# One-loop exponents of the chiral Ising Gross–Neveu–Yukawa model

Massless fermions coupled to a real scalar order parameter at zero temperature are described by the Euclidean Lagrangian

$$\mathcal L=\bar\psi_0(\gamma\cdot\partial+g_0\phi_0)\psi_0+\tfrac12(\partial\phi_0)^2+\tfrac12r_0\phi_0^2+\frac{\lambda_0}{4!}\phi_0^4,\tag{1}$$

with statistical weight $e^{-S}$ and $S=\int d^Dx\,\mathcal L$. The subscript 0 marks bare quantities. The dimension $D$ counts space together with the imaginary time $x_1=\tau$. The fermions and the scalar are assumed to have the same velocity, which is set to one along with $\hbar$, so energies scale as inverse lengths.

The matrices $\gamma_\mu$ are Hermitian and traceless and obey $\{\gamma_\mu,\gamma_\nu\}=2\delta_{\mu\nu}$. The field $\psi$ collects $N$ four-component Dirac fermions, so the trace of the unit matrix over spinor and flavour indices is

$$n=\operatorname{tr}\mathbb 1=4N.$$

We continue to $D=4-\epsilon$ at fixed $n>0$, with $\epsilon>0$, and work to one loop in dimensional regularisation with minimal subtraction. The exponents are defined by the critical propagators and by the correlation length $\xi$ at a distance $r$ from the transition:

$$\langle\phi\phi\rangle\propto\frac1{p^{2-\eta_\phi}},\qquad\langle\psi\bar\psi\rangle\propto\frac{-i\gamma\cdot p}{p^{2-\eta_\psi}},\qquad\xi\propto|r|^{-\nu}.$$

## Problem 1. Symmetry and power counting

Find a symmetry of (1) under which the scalar is odd. Determine the dimensions of the couplings and introduce renormalised quantities.

**Solution.** Let $\tilde x$ be the point $x$ with $\tau$ reversed, and transform

$$\psi(x)\to\gamma_1\psi(\tilde x),\qquad\bar\psi(x)\to-\bar\psi(\tilde x)\gamma_1,\qquad\phi(x)\to-\phi(\tilde x).$$

The matrix $-\gamma_1\gamma_\mu\gamma_1$ equals $-\gamma_1$ for $\mu=1$ and $\gamma_\mu$ otherwise. The reversal of $\partial_1$ compensates the minus sign, so the kinetic action is invariant. The bilinear $\bar\psi\psi$ changes sign, and $\phi\bar\psi\psi$ does not. This time reflection forbids the mass term $\bar\psi\psi$ and odd powers of $\phi$ in the potential. An expectation value $\langle\phi\rangle\ne0$ breaks it and gives the fermions a mass.

A dimensionless action requires the mass dimensions $(D-2)/2$ for $\phi_0$ and $(D-1)/2$ for $\psi_0$. Hence $r_0$ has dimension two, while $g_0^2$ and $\lambda_0$ both have dimension $\epsilon$. With $\psi_0=Z_\psi^{1/2}\psi$, $\phi_0=Z_\phi^{1/2}\phi$ and an arbitrary mass scale $\mu$, we write

$$\mathcal L=Z_\psi\bar\psi\,\gamma\cdot\partial\,\psi+\tfrac12Z_\phi(\partial\phi)^2+Z_g\mu^{\epsilon/2}g\,\phi\bar\psi\psi+\tfrac12Z_rr\phi^2+\mu^\epsilon\frac{\lambda+\delta\lambda}{4!}\phi^4.\tag{2}$$

The factors $Z$ and the shift $\delta\lambda$ are chosen to cancel the poles in $\epsilon$. The dimensionless couplings used below are

$$y=\frac{g^2}{16\pi^2},\qquad u=\frac{\lambda}{16\pi^2}.$$

Factors $\mu^\epsilon$ do not change the residue of a simple pole and are suppressed in the next three problems.

## Problem 2. The loop integrals

With $\int_k=\int d^Dk/(2\pi)^D$, find the poles of

$$J(m)=\int_k\frac1{(k^2+m^2)^2},\qquad B(p)=\int_k\frac1{k^2(k+p)^2},\qquad L(m)=\int_k\ln(k^2+m^2).$$

Evaluate also the integral $B_\mu(p)$, which is $B$ with $k_\mu$ in the numerator.

**Solution.** Write $(k^2+m^2)^{-2}=\int_0^\infty dt\,t\,e^{-t(k^2+m^2)}$. The Gaussian integral over $k$ gives $(4\pi t)^{-D/2}$, and the integral over $t$ then gives

$$J(m)=\frac{\Gamma(\epsilon/2)}{(4\pi)^{D/2}}\,m^{-\epsilon}.$$

In $B$, combine the denominators with a Feynman parameter $x$. A shift of $k$ turns the integral into $J$ with $m^2=x(1-x)p^2$, and the integral over $x$ is a beta function:

$$B(p)=\frac{\Gamma(\epsilon/2)}{(4\pi)^{D/2}}\,\frac{\Gamma(1-\epsilon/2)^2}{\Gamma(2-\epsilon)}\,p^{-\epsilon}.$$

Since $\Gamma(\epsilon/2)=2/\epsilon+O(1)$, both integrals have the pole

$$P=\frac1{8\pi^2\epsilon}.$$

An integrand with two different masses has the same pole, because it differs from that of $J$ by terms whose integral converges at large $k$ in four dimensions.

Scale-free integrals vanish in dimensional regularisation, and $L\propto m^D$. Two derivatives with respect to $m^2$ turn $L$ into $-J$, so

$$L(m)=-\frac{4m^4J(m)}{D(D-2)}=-\tfrac12Pm^4+\text{finite}.\tag{3}$$

The substitution $k\to-k-p$ exchanges the two denominators of $B_\mu$ and gives $B_\mu=-p_\mu B-B_\mu$. Therefore

$$B_\mu(p)=-\tfrac12p_\mu B(p).\tag{4}$$

## Problem 3. Field renormalisation

Calculate $Z_\psi$ and $Z_\phi$ from the inverse propagators at $r=0$.

**Solution.** The free propagators are $G(k)=-i\gamma\cdot k/k^2$ for the fermion and $1/k^2$ for the scalar. Let $S_Y$ be the Yukawa term of the action. Its second-order contribution to the effective action is $-\tfrac12\langle S_Y^2\rangle$. There are two equal ways of leaving one $\bar\psi$ and one $\psi$ uncontracted, so the inverse fermion propagator is

$$\Gamma_\psi(p)=Z_\psi\,i\gamma\cdot p-g^2\int_k\frac{G(k)}{(k-p)^2}=i\gamma\cdot p\left[Z_\psi+\tfrac12g^2B(p)\right],$$

where (4) was used with $p\to-p$.

For the scalar, integrating out the fermions adds $-\operatorname{Tr}\ln(\gamma\cdot\partial+g\phi)$ to the action. The part quadratic in $\phi$ is $+\tfrac12g^2\operatorname{Tr}(G\phi G\phi)$. The scalar loop with one quartic vertex is scale-free at $r=0$ and vanishes. Thus

$$\Gamma_\phi(p)=Z_\phi p^2+g^2\int_k\operatorname{tr}[G(k)G(k+p)]=Z_\phi p^2-ng^2\int_k\frac{k\cdot(k+p)}{k^2(k+p)^2}.$$

Insert $2k\cdot(k+p)=k^2+(k+p)^2-p^2$. The first two terms give scale-free integrals, and the third leaves

$$\Gamma_\phi(p)=p^2\left[Z_\phi+\tfrac12ng^2B(p)\right].$$

Because $\tfrac12g^2P=y/\epsilon$, the poles cancel for

$$Z_\psi=1-\frac y\epsilon,\qquad Z_\phi=1-\frac{ny}\epsilon.\tag{5}$$

## Problem 4. Vertices from a constant background

Expand about a constant field $\phi$ and obtain $Z_g$, $Z_r$ and $\delta\lambda$.

**Solution.** In this background the fermions have mass $M=g\phi$, and the scalar fluctuations have squared mass $m^2=r+\tfrac12\lambda\phi^2$, which we take to be positive. The fermion propagator becomes $(-i\gamma\cdot k+M)/(k^2+M^2)$. At zero external momentum its odd part drops out of the self-energy of Problem 3, leaving

$$\Gamma_\psi(0)=Z_gM-g^2M\int_k\frac1{(k^2+M^2)(k^2+m^2)}.$$

The integral has the pole $P$, and $g^2P=2y/\epsilon$, so

$$Z_g=1+\frac{2y}\epsilon.\tag{6}$$

The Gaussian integrals over the fluctuations give the one-loop potential. The matrix $\gamma\cdot k$ is traceless and squares to $k^2$, so its eigenvalues $\pm|k|$ occur in equal numbers. It follows that $\det(i\gamma\cdot k+M)=(k^2+M^2)^{n/2}$ and

$$V_1=\tfrac12L(m)-\tfrac n2L(M).$$

By (3), the pole part of this potential is

$$-\frac P4\left(m^4-nM^4\right)=-\frac P4\left[r^2+r\lambda\phi^2+\left(\frac{\lambda^2}4-ng^4\right)\phi^4\right].$$

The term $r^2$ is independent of the field and does not enter the correlation functions. The other two terms must be cancelled by $\tfrac12(Z_r-1)r\phi^2+\delta\lambda\,\phi^4/4!$. This requires $Z_r-1=P\lambda/2$ and $\delta\lambda=P(3\lambda^2/2-6ng^4)$, or

$$Z_r=1+\frac u\epsilon,\qquad\delta u\equiv\frac{\delta\lambda}{16\pi^2}=\frac{3u^2-12ny^2}\epsilon.\tag{7}$$

## Problem 5. Flow equations

Derive the flow of $y$, $u$ and $r$ with $\ell=\ln(\mu_i/\mu)$, which increases from a starting scale $\mu_i$ towards low energies. Express the exponents through the couplings at a fixed point.

**Solution.** Comparing (1) with (2) and inserting (5) to (7) gives, to one loop,

$$y_0=\mu^\epsilon\frac{yZ_g^2}{Z_\psi^2Z_\phi}=\mu^\epsilon\left[y+\frac{(n+6)y^2}\epsilon\right],$$

$$u_0=\mu^\epsilon\frac{u+\delta u}{Z_\phi^2}=\mu^\epsilon\left[u+\frac{3u^2+2nyu-12ny^2}\epsilon\right],$$

$$r_0=\frac{Z_r}{Z_\phi}\,r=r\left[1+\frac{u+ny}\epsilon\right].$$

The first two relations have the form $c_0=\mu^\epsilon[c+A(c)/\epsilon]$, where $c=(y,u)$ and $A$ is homogeneous of degree two. Put $\mu\,dc/d\mu=-\epsilon c+b(c)$, with $b$ quadratic, and require that $c_0$ be independent of $\mu$. The linear terms cancel. By Euler's theorem the operator $c\cdot\partial_c$ multiplies $A$ by its degree, so the quadratic terms give $b=c\cdot\partial_cA-A=A$. Changing from $\ln\mu$ to $\ell$ reverses the signs:

$$\frac{dy}{d\ell}=\epsilon y-(n+6)y^2,\qquad\frac{du}{d\ell}=\epsilon u-3u^2-2nyu+12ny^2.\tag{8}$$

At a fixed point, dimensional analysis gives the renormalised scalar propagator the form $\mu^{-\eta_\phi}p^{-2+\eta_\phi}$. The bare propagator is $Z_\phi$ times this and is independent of $\mu$. Hence $\eta_\phi=d\ln Z_\phi/d\ln\mu$, and the same argument applies to the fermion. Using (5) with the leading term $\mu\,dy/d\mu=-\epsilon y$, we find

$$\eta_\phi=ny_*,\qquad\eta_\psi=y_*,\tag{9}$$

where the star marks fixed-point values.

The parameter $r$ is renormalised multiplicatively, so the critical surface is $r=0$. The independence of $r_0$ from $\mu$ gives $d\ln|r|/d\ln\mu=u+ny$. The dimensionless ratio $|r|/\mu^2$ therefore grows with $\ell$ at the rate $2-u-ny$. It reaches order one at the scale $\mu\sim1/\xi$, which identifies

$$\frac1\nu=2-u_*-ny_*.\tag{10}$$

## Problem 6. The stable fixed point

Find the fixed points of (8). Show that all initial couplings $y_i>0$, $u_i\ge0$ flow to the same one.

**Solution.** For $y=0$ the fixed points are $u=0$ and $u=\epsilon/3$. Both are unstable, because a small $y$ grows as $e^{\epsilon\ell}$. The remaining ones have

$$y_*=\frac\epsilon{n+6}.$$

For $y>0$ introduce the ratio $\rho=u/y=\lambda/g^2$. The terms proportional to $\epsilon$ cancel in its flow:

$$\frac{d\rho}{d\ell}=-y\left[3\rho^2+(n-6)\rho-12n\right]=-3y(\rho-\rho_+)(\rho-\rho_-),$$

with

$$\rho_\pm=\frac{6-n\pm w}6,\qquad w=\sqrt{n^2+132n+36}.\tag{11}$$

The product of the roots is $-4n$, so $\rho_+>0>\rho_-$. The root $\rho_-$ has a negative quartic coupling and hence a classical potential that is unbounded below.

The equation for $y$ is linear in $1/y$, and its solution is

$$y(\ell)=\frac{y_ie^{\epsilon\ell}}{X(\ell)},\qquad X(\ell)=1+\frac{y_i}{y_*}\left(e^{\epsilon\ell}-1\right).$$

This can be written as $(n+6)y=d\ln X/d\ell$. Since $3(\rho_+-\rho_-)=w$, the quantity $Q=(\rho-\rho_+)/(\rho-\rho_-)$ obeys $dQ/d\ell=-wyQ$. Therefore

$$Q(\ell)=Q_i\,X(\ell)^{-w/(n+6)}.\tag{12}$$

For $u_i\ge0$ we have $\rho_i>\rho_-$ and thus $Q_i<1$. As $\ell$ grows, $X$ increases without bound and $Q$ tends monotonically to zero. Consequently $y\to y_*$ and $\rho\to\rho_+$. Small deviations of $y$ decay as $e^{-\epsilon\ell}$, and those of $\rho$ as $e^{-\omega\ell}$, with

$$\omega=\frac{w\,\epsilon}{n+6}.$$

Tuning the single parameter $r$ to zero thus suffices to reach this fixed point.

## Problem 7. The exponents

Express the exponents through $N$, and take the limits of small and large $N$.

**Solution.** At the stable fixed point $u_*=\rho_+y_*$, so

$$u_*+ny_*=\frac{5n+6+w}{6(n+6)}\,\epsilon.$$

For $n=4N$ we have $n+6=2(2N+3)$ and $w=2\sqrt{4N^2+132N+9}$. Equations (9) and (10) then give, to first order in $\epsilon$,

$$\boxed{\eta_\phi=\frac{2N}{2N+3}\,\epsilon,\qquad\eta_\psi=\frac{\epsilon}{2(2N+3)},}\tag{13}$$

$$\boxed{\frac1\nu=2-\frac{10N+3+\sqrt{4N^2+132N+9}}{6(2N+3)}\,\epsilon.}\tag{14}$$

The coefficients for three values of $N$ follow.

| $N$ | $\eta_\phi/\epsilon$ | $\eta_\psi/\epsilon$ | $(2-1/\nu)/\epsilon$ | $\omega/\epsilon$ |
|---|---|---|---|---|
| 1/4 | 0.143 | 0.143 | 0.571 | 1.86 |
| 1 | 0.400 | 0.100 | 0.835 | 2.41 |
| 2 | 0.571 | 0.0714 | 0.952 | 2.43 |

For $N\to0$ the fermion loops disappear. Then $\eta_\phi\to0$ and $1/\nu\to2-\epsilon/3$, the values that (9) and (10) give at the scalar fixed point $y=0$, $u=\epsilon/3$. For $N\to\infty$ the square root grows as $2N$, so $\eta_\phi\to\epsilon$, $\eta_\psi\to0$ and $1/\nu\to2-\epsilon$. The ratio $\eta_\phi/\eta_\psi$ equals $4N$, which singles out $N=1/4$ as the value at which the two anomalous dimensions coincide.

The number $N$ runs along a logarithmic axis in the figure, which shows the one-loop coefficients of (13) and (14) between these two limits. As $N$ grows, $\eta_\phi/\epsilon$ rises from 0 to 1 and $\eta_\psi/\epsilon$ falls from $1/6$ to 0, so the two curves cross once, at $N=1/4$. The coefficient $(2-1/\nu)/\epsilon$ starts from the scalar value $1/3$, overshoots 1 slightly and approaches it from above.

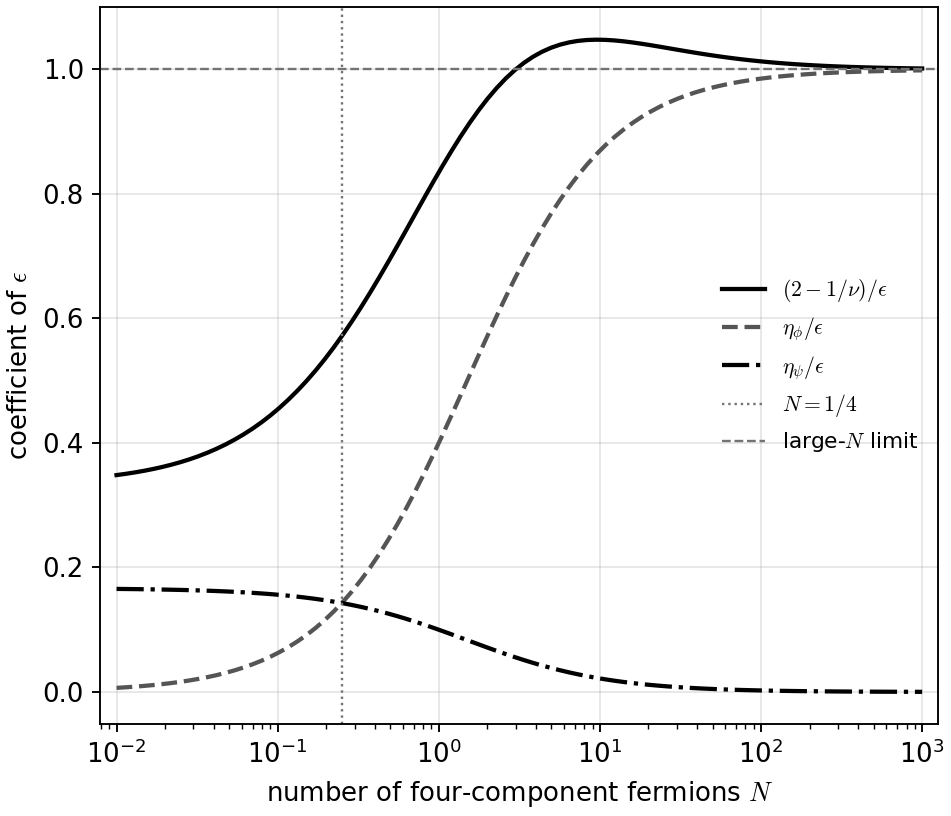

## Problem 8. A Majorana surface

Model the surface of a topological superconductor by one two-component Majorana field $\chi$ in $D=3$, coupled to an Ising field that is odd under time reflection. Bulk excitations are omitted from the model, and the Lagrangian is

$$\mathcal L=\tfrac12\bar\chi(\gamma\cdot\partial+g\phi)\chi+\tfrac12(\partial\phi)^2+\tfrac12r\phi^2+\frac\lambda{4!}\phi^4.\tag{15}$$

Here $\gamma_\mu=\sigma_\mu$ are the Pauli matrices, and $\bar\chi=\chi^TC$ with $C=i\sigma_2$. Find the value of $N$ and the exponents.

**Solution.** The matrix $C$ is antisymmetric, and the matrices $C\gamma_\mu$ are symmetric. Hence $\chi\to\gamma_1\chi$ implies $\bar\chi\to-\bar\chi\gamma_1$, and (15) has the symmetry of Problem 1.

With $K=\gamma\cdot\partial+g\phi$, the operator $CK$ is antisymmetric. The Grassmann integral over $\chi$ is its Pfaffian, which is $(\det K)^{1/2}$ up to a sign. Each closed fermion loop therefore carries a factor $1/2$ besides the spinor trace $\operatorname{tr}\mathbb 1=2$. An open line is the propagator $K^{-1}$, as for a Dirac field. The calculations of Problems 3 and 4 thus apply with

$$n=\tfrac12\operatorname{tr}\mathbb 1=1,\qquad N=\tfrac14,$$

and we continue in $D$ at this fixed value. Equation (11) gives $w=13$, $\rho_+=3$ and $\rho_-=-4/3$. The stable fixed point is $y_*=\epsilon/7$, $u_*=3\epsilon/7$, with

$$\eta_\phi=\eta_\psi=\frac\epsilon7,\qquad\frac1\nu=2-\frac{4\epsilon}7,\qquad\omega=\frac{13\epsilon}7.\tag{16}$$

## Problem 9. Emergent supersymmetry

Show that for $\lambda=3g^2$ the action of (15) is invariant under a transformation that mixes $\phi$ and $\chi$. Relate this to the fixed point and to its scaling dimensions.

**Solution.** Define $U(\phi)=\tfrac12g\phi^2+r/g$, so that $U'=g\phi$ and $\tfrac12U^2=\tfrac18g^2\phi^4+\tfrac12r\phi^2+\text{const}$. For $\lambda=3g^2$ the Lagrangian is, up to a constant,

$$\mathcal L=\tfrac12\bar\chi(\gamma\cdot\partial+U')\chi+\tfrac12(\partial\phi)^2+\tfrac12U^2.$$

With a constant anticommuting spinor $\theta$, consider

$$\delta\phi=\bar\theta\chi,\qquad\delta\chi=(\gamma\cdot\partial\phi-U)\,\theta.$$

The symmetry properties of $C$ and $C\gamma_\mu$ give $\bar\theta\chi=\bar\chi\theta$ and $\bar\theta\gamma_\mu\chi=-\bar\chi\gamma_\mu\theta$. Up to total derivatives, the scalar terms change by $(-\partial^2\phi+UU')\,\bar\chi\theta$. The variation of $\chi$ contributes

$$\bar\chi(\gamma\cdot\partial+U')(\gamma\cdot\partial\phi-U)\theta=(\partial^2\phi-UU')\,\bar\chi\theta,$$

where the two terms proportional to $U'\gamma\cdot\partial\phi$ have cancelled. The variation of $\phi$ in the Yukawa term is proportional to $(\bar\theta\chi)(\bar\chi\chi)$. It vanishes because it contains three anticommuting factors taken from two components at one point. The sum of the variations is zero, so the transformation is a supersymmetry of the action.

For general $\lambda$ the variation leaves the term $(\lambda-3g^2)\phi^3\,\bar\chi\theta/6$, which is proportional to $\rho-3$. By (12) and Problem 8, this difference flows to zero, asymptotically as $e^{-13\epsilon\ell/7}$. The supersymmetry therefore emerges at low energies from initial couplings that do not possess it.

The scaling dimensions of the fields follow from the critical propagators, and that of $\phi^2$ from the dimension $1/\nu$ of its coefficient $r$. To first order in $\epsilon$,

$$\Delta_\phi=\frac{D-2+\eta_\phi}2=1-\frac{3\epsilon}7,\qquad\Delta_\chi=\frac{D-1+\eta_\psi}2=\frac32-\frac{3\epsilon}7,$$

$$\Delta_{\phi^2}=D-\frac1\nu=2-\frac{3\epsilon}7.$$

They are spaced by $1/2$. To this order the exponents (16) accordingly satisfy $1/\nu=(D-\eta_\phi)/2$.

## Problem 10. Gap, spectrum and mass ratio of the surface

Define the one-loop estimates for the surface by setting $\epsilon=1$ in (8) and (16), and use $\eta_\phi$, $\eta_\psi$ and $1/\nu$ in the scaling relations without further expansion.

(a) Find the power laws of the Majorana gap and of the order parameter for $r\to0^-$, and that of the local spectral density at $r=0$.

(b) Assume, as parameters of the model, $y_i=$ 0.05 and $\rho_i=$ 6 at the energy $\mu_i=$ 1 meV. Use the tree-level masses of the ordered phase, with the running couplings taken at $\mu$ equal to the Majorana gap. At which gap has the ratio of the scalar mass to the Majorana mass fallen to 1.05?

**Solution.** (a) Near the fixed point, $1/\xi$ is the energy scale of the ordered phase. The gap and the order parameter therefore behave as

$$m_\chi\propto\xi^{-1}\propto|r|^\nu,\qquad|\langle\phi\rangle|\propto\xi^{-\Delta_\phi}\propto|r|^\beta,\qquad\beta=\frac\nu2(1+\eta_\phi).$$

Equation (16) gives $\eta_\phi=\eta_\psi=$ 0.143, $\nu=$ 0.700 and $\beta=$ 0.400. Dividing $|r|$ by 10 multiplies the gap by 0.200 and the order parameter by 0.398.

At $r=0$ the fermion correlator at a single spatial point decays as $\tau^{-2\Delta_\chi}=\tau^{-(2+\eta_\psi)}$. The local spectral density $\mathcal A(E)$ is defined by writing this correlator as $\int_0^\infty dE\,\mathcal A(E)e^{-E\tau}$ for $\tau>0$. A power $E^a$ transforms into $\Gamma(a+1)\tau^{-a-1}$, so

$$\mathcal A(E)\propto E^{1+\eta_\psi}.$$

The exponent is 1.14, whereas a free Majorana cone, with $\eta_\psi=0$, has a linear spectral density.

(b) For $r<0$ the potential of (15) has its minima at $\langle\phi\rangle^2=-6r/\lambda$. Its curvature there is $m_\phi^2=\lambda\langle\phi\rangle^2/3$, and the Majorana gap is $m_\chi=|g\langle\phi\rangle|$. Hence

$$\frac{m_\phi}{m_\chi}=\sqrt{\frac\rho3}.$$

The assumed starting couplings give the ratio 1.41, and the required ratio corresponds to $\rho=$ 3.31. For $n=1$ and $\epsilon=1$, equation (12) reads

$$Q=\frac{\rho-3}{\rho+4/3}=Q_i\left[1+7y_i\left(e^\ell-1\right)\right]^{-13/7}.$$

The initial and required values are $Q_i=$ 0.409 and $Q=$ 0.0663. Solving for the scale gives

$$e^\ell=1+\frac{(Q_i/Q)^{7/13}-1}{7y_i},$$

so $\ell=$ 1.75, and the gap of the model is $m_\chi=\mu_ie^{-\ell}=$ 0.174 meV. Since $Q$ decreases monotonically, the mass ratio lies between 1 and 1.05 for all smaller gaps. It tends to 1 as the surface approaches the supersymmetric critical point.